# Triplons in a dimer magnet and their condensation in a field

## Problem

A model magnet of spin-1/2 dimers stands in for Sr$_3$Cr$_2$O$_8$. All material parameters below are assumed, so the results belong to the model.

**Structure.** The dimers sit on a simple cubic lattice of spacing $a$. Spins 1 and 2 of a dimer are coupled by $J\,\mathbf S_1\cdot\mathbf S_2$ with $J>0$. Neighbouring dimers $i,j$ are coupled by $J'(\mathbf S_{1i}\cdot\mathbf S_{1j}+\mathbf S_{2i}\cdot\mathbf S_{2j})$ with $J'>0$.

**Field convention.** $H$ denotes the flux density inside the sample, in tesla. The $z$ axis points against the field. The electron moment is $-g\mu_B\mathbf S$, so the Zeeman energy is $-g\mu_BH\sum S^z$.

| Quantity | Value | Status |
|---|---:|---|
| Exchange within a dimer, $J$ | 5.5 meV | assumed |
| Exchange between dimers, $J'$ | 0.55 meV | assumed |
| $g$ factor | 2 | assumed |
| Dimer spacing, $a$ | 0.6 nm | assumed |
| Effective repulsion of two triplons on one dimer, $U$ | 3.5 meV | assumed |
| Applied fields | 30.5, 31 and 32 T | given |
| Temperature for part 4 | 3 K | given |

**Tasks**

1. Derive the harmonic triplon dispersion. Find the gap and the top of the band.
2. Find the critical field $H_{c1}$ at zero temperature.
3. Find the effective mass at the band minimum.
4. Derive the phase boundary of the dilute triplon gas. Find $T_c$ at the three fields and $H_c$ at 3 K.
5. At 31 T, find the magnetisation at $T=0$, $T_c/2$, $T_c$ and $3T_c/2$. Show that it has a minimum at $T_c$.

## Solution

### 1. Dispersion

**One dimer.** The singlet has energy $-3J/4$ and the three triplets have energy $J/4$. A triplet therefore costs $J$.

Take the singlet
$$|s\rangle=\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2}$$
and Cartesian triplets $|\alpha\rangle$, $\alpha=x,y,z$, with phases fixed by
$$(S_1^\alpha-S_2^\alpha)|s\rangle=|\alpha\rangle .$$

Operators $s^\dagger$ and $t_\alpha^\dagger$ create these states from a formal vacuum. Each dimer obeys $s^\dagger s+\sum_\alpha t_\alpha^\dagger t_\alpha=1$.

**Coupling of two dimers.** Define $\mathbf T=\mathbf S_1+\mathbf S_2$ and $\mathbf N=\mathbf S_1-\mathbf S_2$. Then
$$\mathbf S_{1i}\cdot\mathbf S_{1j}+\mathbf S_{2i}\cdot\mathbf S_{2j}=\tfrac12\left(\mathbf T_i\cdot\mathbf T_j+\mathbf N_i\cdot\mathbf N_j\right).$$

- $\mathbf T$ annihilates the singlet, so $\mathbf T_i\cdot\mathbf T_j$ is quartic in triplet operators.
- $N^\alpha=s^\dagger t_\alpha+t_\alpha^\dagger s$ changes a singlet into a triplet and back.

**Harmonic premise.** Replace $s$ by 1, keep quadratic terms, and treat the $t_\alpha$ as free bosons. The Hamiltonian at $H=0$ is, up to a constant,
$$\mathcal H=J\sum_{i\alpha}t_{i\alpha}^\dagger t_{i\alpha}+\frac{J'}2\sum_{\langle ij\rangle\alpha}(t_{i\alpha}+t_{i\alpha}^\dagger)(t_{j\alpha}+t_{j\alpha}^\dagger).$$

The amplitude for a hop across one bond is $J'/2$. The two neighbours along each axis contribute phases $e^{\pm ik_da}$, so the hopping energy is
$$B_{\mathbf k}=J'(\cos k_xa+\cos k_ya+\cos k_za).$$

In momentum space, again up to a constant,
$$\mathcal H=\sum_{\mathbf k\alpha}\left[(J+B_{\mathbf k})t_{\mathbf k\alpha}^\dagger t_{\mathbf k\alpha}+\frac{B_{\mathbf k}}2\left(t_{\mathbf k\alpha}t_{-\mathbf k\alpha}+\text{h.c.}\right)\right].$$

**Field.** Pass to states of definite $S^z$:
$$t_+^\dagger=-\frac{t_x^\dagger+it_y^\dagger}{\sqrt2},\qquad t_-^\dagger=\frac{t_x^\dagger-it_y^\dagger}{\sqrt2}.$$

The pair term becomes $-B_{\mathbf k}(t_{\mathbf k+}^\dagger t_{-\mathbf k-}^\dagger+\text{h.c.})$, summed over $\mathbf k$. It creates pairs of total $S^z=0$. With $b=g\mu_BH$, the commutators with $\mathcal H$ give
$$\begin{aligned}
[t_{\mathbf k+},\mathcal H]&=(J+B_{\mathbf k}-b)\,t_{\mathbf k+}-B_{\mathbf k}\,t_{-\mathbf k-}^\dagger,\\
[t_{-\mathbf k-}^\dagger,\mathcal H]&=B_{\mathbf k}\,t_{\mathbf k+}-(J+B_{\mathbf k}+b)\,t_{-\mathbf k-}^\dagger .
\end{aligned}$$

The eigenvalues $E$ of this pair of equations obey
$$(E+b)^2=(J+B_{\mathbf k})^2-B_{\mathbf k}^2=J^2+2JB_{\mathbf k}.$$

Hence
$$\boxed{\omega_{\mathbf k}=\sqrt{J^2+2JB_{\mathbf k}}}$$
where $\omega_{\mathbf k}$ is an energy. The positive root $E=\omega_{\mathbf k}-b$ is the $S^z=+1$ branch. The negative root is minus the energy $\omega_{\mathbf k}+b$ of the $S^z=-1$ branch. The $S^z=0$ branch stays at $\omega_{\mathbf k}$.

**Gap.** Since $J'>0$, the minimum of $B_{\mathbf k}$ is $-3J'$, at $\mathbf k_0=(\pi,\pi,\pi)/a$. The maximum is $3J'$, at $\mathbf k=0$. Therefore
$$\Delta=\sqrt{J(J-6J')},\qquad \omega_{\max}=\sqrt{J(J+6J')}.$$

The gap is real and positive because $J-6J'=$ 2.20 meV is positive. The values are

- $\Delta=$ 3.48 meV,
- $\omega_{\max}=$ 6.96 meV.

### 2. Critical field

The $S^z=+1$ branch has its minimum at $\Delta-g\mu_BH$. It reaches zero at
$$\boxed{g\mu_BH_{c1}=\Delta}$$

With $g\mu_B=$ 0.116 meV/T, this gives $H_{c1}=$ 30.05 T. All three applied fields lie above it.

### 3. Effective mass

Put $\mathbf k=\mathbf k_0+\mathbf q$. To second order in $q$,
$$B_{\mathbf k}=-3J'+\tfrac12J'a^2q^2,\qquad \omega_{\mathbf k}^2=\Delta^2+JJ'a^2q^2.$$

The square root, to the same order, is
$$\omega_{\mathbf k}=\Delta+\frac{JJ'a^2}{2\Delta}q^2\equiv\Delta+\frac{\hbar^2q^2}{2m}.$$

Thus
$$m=\frac{\hbar^2\Delta}{JJ'a^2}.$$

The energy scale is $\hbar^2/(ma^2)=JJ'/\Delta=$ 0.870 meV. With the assumed spacing, $m=$ 243 electron masses.

### 4. Phase boundary

**Premises.** Keep the $S^z=+1$ branch, use its parabola for all $q$, and let its quasiparticles $a_i$ repel through
$$\mathcal H_{\text{int}}=\frac U2\sum_i a_i^\dagger a_i^\dagger a_ia_i .$$

Here $U$ is an energy, and $n$ is the number of triplons per dimer. The corresponding contact strength for a density per volume is $Ua^3$. The field acts as a chemical potential:
$$\mu=g\mu_BH-\Delta=g\mu_B(H-H_{c1}).$$

**Normal phase.** For a thermal Gaussian state, direct and exchange pairings give $\langle a^\dagger a^\dagger aa\rangle=2n^2$. The interaction energy per dimer is $Un^2$. Its derivative, $2Un$, is the energy shift of a triplon. The excitation energy is therefore
$$\frac{\hbar^2q^2}{2m}+2Un-\mu .$$

The normal phase ends when this energy vanishes at $q=0$, that is, at $\mu=2Un$. At that point the triplons fill a free Bose gas of zero effective chemical potential:
$$n_{\text{cr}}(T)=a^3\int\frac{d^3q}{(2\pi)^3}\,\frac1{e^{\hbar^2q^2/2mk_BT}-1}.$$

Substitute $y=\hbar^2q^2/(2mk_BT)$:
$$n_{\text{cr}}(T)=\frac{a^3}{4\pi^2}\left(\frac{2mk_BT}{\hbar^2}\right)^{3/2}\int_0^\infty\frac{y^{1/2}\,dy}{e^y-1}.$$

The integral equals $\Gamma(3/2)\,\zeta(3/2)=\tfrac12\sqrt\pi\,\zeta(3/2)$, so
$$n_{\text{cr}}(T)=a^3\zeta(3/2)\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

Inserting this in $\mu=2Un_{\text{cr}}$ gives the boundary:
$$\boxed{g\mu_B[H_c(T)-H_{c1}]=2Ua^3\zeta(3/2)\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}}$$

**Solve for temperature.** With the mass from part 3, the spacing cancels:
$$k_BT_c=\frac{2\pi JJ'}{\Delta}\left[\frac{g\mu_B(H-H_{c1})}{2U\zeta(3/2)}\right]^{2/3}.$$

Thus $T_c\propto(H-H_{c1})^{2/3}$. The prefactor $2\pi JJ'/(\Delta k_B)$ is 63.4 K.

For $H=$ 31 T:

- $\mu=$ 0.110 meV;
- the bracket is 0.00603;
- its power 2/3 is 0.0331;
- $T_c=$ 2.10 K.

| $H$ (T) | $H-H_{c1}$ (T) | $T_c$ (K) |
|---:|---:|---:|
| 30.5 | 0.453 | 1.28 |
| 31 | 0.953 | 2.10 |
| 32 | 1.95 | 3.39 |

In the other direction, at $T=$ 3 K the right side of the boundary is 0.188 meV. Division by $g\mu_B$ gives $H_c-H_{c1}=$ 1.63 T, so $H_c=$ 31.67 T.

**Check of the single branch.** The harmonic $S^z=0$ branch starts at $\Delta$. At the highest $T_c$ in the table its Boltzmann factor is $e^{-\Delta/k_BT_c}=$ 6.7 × 10⁻⁶. The $S^z=-1$ branch starts higher, at $\Delta+g\mu_BH$, and has a smaller factor.

**Check of the parabola.** At 31 T, choose $q$ along a cube axis such that $\hbar^2q^2/2m=k_BT_c=$ 0.181 meV. This gives $qa=$ 0.645. The full harmonic dispersion there lies 0.171 meV above the gap, a little below the parabola.

### 5. Magnetisation

The pair terms conserve $S^z$, and each quasiparticle of the lowest branch carries $S^z=+1$. The magnetisation along the field is
$$M=\frac{g\mu_B\,n}{a^3}.$$

A fully polarised dimer has $S^z=1$, so $n$ is also the fraction of saturation.

**At $T_c$.** The boundary condition gives
$$n(T_c)=\frac{\mu}{2U}.$$

**Above $T_c$.** Define $\xi=(2Un-\mu)/k_BT$. The occupation integral now contains $e^{y+\xi}$ and gives
$$\mu+k_BT\xi=2Un_{\text{cr}}(T)\,\frac{\mathrm{Li}_{3/2}(e^{-\xi})}{\zeta(3/2)}.$$

At $\xi=0$ the right side exceeds the left, because $n_{\text{cr}}(T)>n_{\text{cr}}(T_c)=\mu/2U$. As $\xi$ grows, the left side rises and the right side falls. The solution has $\xi>0$, so
$$n=\frac{\mu+k_BT\xi}{2U}>\frac\mu{2U}.$$

**Below $T_c$.** At $\xi=0$ the left side is the larger one. No solution with $\xi\ge0$ exists, and a condensate is needed.

Let $n_0$ be the condensed number and $\tilde n$ the thermal number per dimer. Drop the anomalous average $\langle\tilde a\tilde a\rangle$ of the thermal part. Then
$$\langle a^\dagger a^\dagger aa\rangle=n_0^2+4n_0\tilde n+2\tilde n^2.$$

Make $\tfrac12U\langle a^\dagger a^\dagger aa\rangle-\mu(n_0+\tilde n)$ stationary in $n_0$ at fixed $\tilde n$:
$$\mu=Un_0+2U\tilde n.$$

The total number follows:
$$n=n_0+\tilde n=\frac{\mu}{2U}+\frac{n_0}2>\frac\mu{2U}.$$

Both phases therefore have a larger magnetisation than the boundary point. **At fixed field, $M(T)$ has its minimum at $T_c$.**

**Closure for numbers.** Take the thermal triplons below $T_c$ to follow the free parabola, $\tilde n=n_{\text{cr}}(T)$. Since $n_{\text{cr}}\propto T^{3/2}$,
$$n(T)=\frac\mu{2U}\left[2-\left(\frac T{T_c}\right)^{3/2}\right],\qquad T\le T_c.$$

This joins the normal phase continuously at $T_c$ and gives $n(0)=\mu/U$, twice the value at $T_c$.

The higher the field, the larger the magnetisation and the higher the temperature of its minimum, as the curves of $M(T)$ at 30.5, 31 and 32 T show. Held fixed are $J=$ 5.5 meV, $J'=$ 0.55 meV, $U=$ 3.5 meV, $g=$ 2 and $a=$ 0.6 nm. Each curve falls on warming to a kink at its own $T_c$ and rises again in the normal phase.

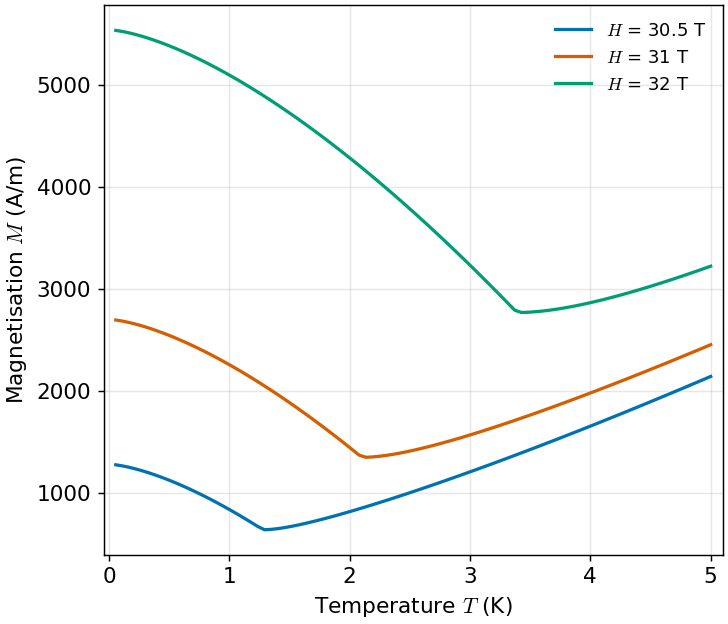

At $3T_c/2$ the equation for $\xi$ has the root $\xi=$ 0.0829. The results at 31 T are:

| $T/T_c$ | $T$ (K) | $n$ | $M$ (A/m) |
|---:|---:|---:|---:|
| 0 | 0 | 0.0315 | 2706 |
| 1/2 | 1.05 | 0.0259 | 2228 |
| 1 | 2.10 | 0.0158 | 1353 |
| 3/2 | 3.15 | 0.0190 | 1629 |

## Results

- The gap of 3.48 meV closes at $H_{c1}=$ 30.05 T.
- At 31 T the triplons condense below 2.10 K.
- The magnetisation at that temperature is 1.58 percent of saturation, and it is larger on both sides.